**The line under comment.** A gate oxide has a Weibull charge-to-breakdown with scale $Q$ and shape $b$. Plasma processing passes a charge $q_0$ through it. Transistors that survive this fail by a later charge $q$ with probability

$$F=1-\exp\!\left[\left(\frac{q_0}{Q}\right)^b-\left(\frac{q_0+q}{Q}\right)^b\right].$$

At small $q$ this is linear, $F\simeq\lambda q$, with slope $\lambda=\dfrac bQ\left(\dfrac{q_0}{Q}\right)^{b-1}$.

All charges are magnitudes per gate area. Three premises hold throughout: damage depends on the total charge passed, whatever its rate or source; every transistor receives the same $q_0>0$; and the parameters do not change during use.

**Question.** A model automotive input/output transistor has passed through several via etches. How does its failure probability in use respond if (a) one via level is added, (b) the gate current in use doubles, (c) the gate area doubles under the same via antenna, or (d) the Weibull shape falls? How does (a) change the lifetime?

The model has these assumed parameters:

- $Q$ = 10 C/cm², $b$ = 3
- 4 via levels, each passing 0.2 C/cm², so $q_0$ = 0.800 C/cm²
- gate current density in use $J$ = 10⁻⁹ A/cm² for 4 × 10⁷ s, so $q=Jt$ = 0.0400 C/cm²

### Comment on "survive"

The probability of surviving a total charge $u$ is $S(u)=\exp[-(u/Q)^b]$. A transistor that enters service has already survived $q_0$, so its probability of surviving a further $q$ is $S(q_0+q)/S(q_0)$. One minus this ratio is $F$. The division removes the plasma failures from the count, while the plasma charge stays in the oxide's age.

Define the added cumulative hazard

$$H=\left(\frac{q_0+q}{Q}\right)^b-\left(\frac{q_0}{Q}\right)^b,\qquad F=1-e^{-H}.$$

### Comment on "linear"

Expansion about $q=0$ gives

$$F=\lambda q+\frac12\left[\frac{(b-1)\lambda}{q_0}-\lambda^2\right]q^2+O(q^3).$$

Two ratios must therefore be small in magnitude: $(b-1)q/(2q_0)$, which measures further ageing during use, and $\lambda q/2$, which measures depletion of the survivors. Since $\lambda q=b(q_0/Q)^b(q/q_0)$, the condition $q\ll q_0$ secures both at fixed $b$ if $q_0\le Q$.

For $b=3$ the hazard can be written in full:

$$H=\lambda q\left[1+\frac{q}{q_0}+\frac{q^2}{3q_0^2}\right].$$

In the model, $\lambda q$ = 7.68 × 10⁻⁵ and the full formula gives $F$ = 8.07 × 10⁻⁵. This is the reference for the changes below, each made separately.

### Comment on $q_0$: one more via level

*Reasoning.* The extra etch makes the survivors older. For $b>1$ the hazard rate grows with age, so $F$ rises. The slope varies as $q_0^{\,b-1}$, here as the square. Going from 4 to 5 levels should multiply $F$ by $(5/4)^2$ = 1.56.

*Calculation.* The full formula gives $F$ = 1.25 × 10⁻⁴, a factor of 1.55. It lies below the prediction for two reasons: the bracket in $H$ shrinks as $q_0$ grows, and $(1-e^{-H})/H$ falls as $H$ grows.

### Comment on $q$: twice the gate current in use

*Reasoning.* Doubling $J$ at fixed time doubles $q$. The linear law predicts a doubling of $F$. An oxide without plasma charge has $H=(q/Q)^b$, so its hazard would grow by $2^3=8$. Plasma damage thus weakens the relative response to use current, although it raises $F$ itself: without plasma charge the reference use would give 6.40 × 10⁻⁸.

*Calculation.* The full formula gives $F$ = 1.69 × 10⁻⁴, a factor of 2.10. The excess over 2 comes from the bracket in $H$, which grows with $q$.

The failure probability after plasma charge follows the linear law at small $q$ and rises clearly above it as $q$ approaches $q_0$. The plot shows $F$ against the later charge for $Q$ = 10 C/cm², $b$ = 3 and $q_0$ = 0.800 C/cm², with the linear law and the same oxide without plasma charge for comparison. The curve without plasma charge starts far lower but climbs more steeply, and the two full curves draw together once $q$ is well above $q_0$.

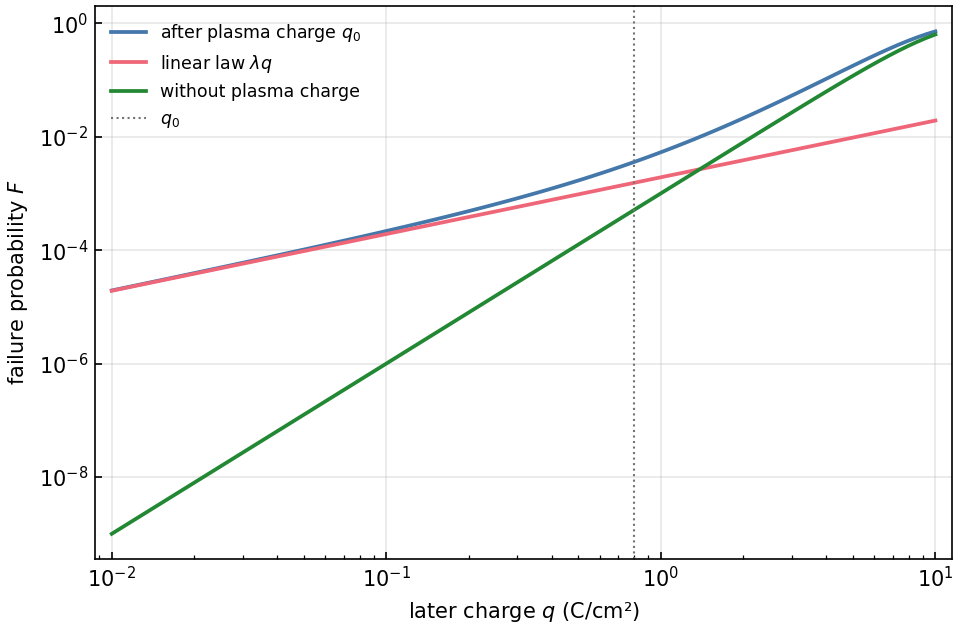

### Comment on $Q$: twice the gate area

*Reasoning.* Let the antenna collect a fixed total charge, spread evenly over the gate, and let the current density in use stay the same. Two effects then compete.

1. The gate consists of two independent halves, each like the original gate, and the first breakdown kills it. Its survival probability is $S^2$, so $Q$ becomes $2^{-1/b}Q$. Since $\lambda\propto Q^{-b}$, this doubles the slope.
2. The plasma charge per area halves, which multiplies the slope by $2^{-(b-1)}$.

The product is $2^{\,2-b}$. Within the linear law, the larger gate is safer for $b>2$, neutral at $b=2$ and worse for $b<2$. Here the prediction is a factor of $1/2$.

*Calculation.* With both substitutions the full formula gives $F$ = 4.24 × 10⁻⁵, a factor of 0.525. It lies above $1/2$ because $q/q_0$ has doubled, which enlarges the bracket in $H$, and because $(1-e^{-H})/H$ rises as $H$ falls.

### Comment on $b$: a broader distribution

*Reasoning.* Hold $Q$ and $q_0$ fixed. Then

$$\frac{\partial\ln\lambda}{\partial b}=\frac1b+\ln\frac{q_0}{Q}.$$

In the model $\ln(q_0/Q)$ = −2.53, while $1/b$ is at most $1/2$ for $b$ between 2 and 3. The derivative is negative over this whole interval, so lowering $b$ from 3 to 2 raises $F$. The ratio of slopes is $(2/3)(Q/q_0)$ = 8.33.

*Calculation.* The full formula gives $F$ = 6.56 × 10⁻⁴, a factor of 8.13.

### Comment on the lifetime

Setting $F=p$ and solving for $q=Jt$ gives

$$t_p=\frac QJ\left\{\left[\left(\frac{q_0}{Q}\right)^b-\ln(1-p)\right]^{1/b}-\frac{q_0}{Q}\right\}.$$

*Reasoning.* In the linear range $t_p\simeq p/(\lambda J)$, so the lifetime responds inversely to the slope. One more via level should multiply it by $(4/5)^2$ = 0.640.

*Calculation.* For a permitted failure fraction $p$ = 10⁻⁴, the lifetime falls from 4.90 × 10⁷ s to 3.23 × 10⁷ s, a factor of 0.659.

It is wrong to obtain this lifetime by subtracting $q_0$ from the charge at which a fraction $p$ of untreated oxides has failed. That charge is $Q[-\ln(1-p)]^{1/b}$ = 0.464 C/cm², less than $q_0$, so the subtraction would give a negative lifetime. The plasma has already broken a fraction $1-S(q_0)$ = 5.12 × 10⁻⁴ of the oxides, more than $p$. The count of $p$ starts afresh among the survivors.

### The answers together

| Change | Factor in $F$, linear law | Factor in $F$, full formula |
|---|---|---|
| (a) one more via level | 1.56 | 1.55 |
| (b) twice the gate current in use | 2 | 2.10 |
| (c) twice the gate area, same antenna | 1/2 | 0.525 |
| (d) shape lowered from 3 to 2 | 8.33 | 8.13 |

Changes (a), (b) and (d) raise the failure probability of this model transistor, and (c) lowers it.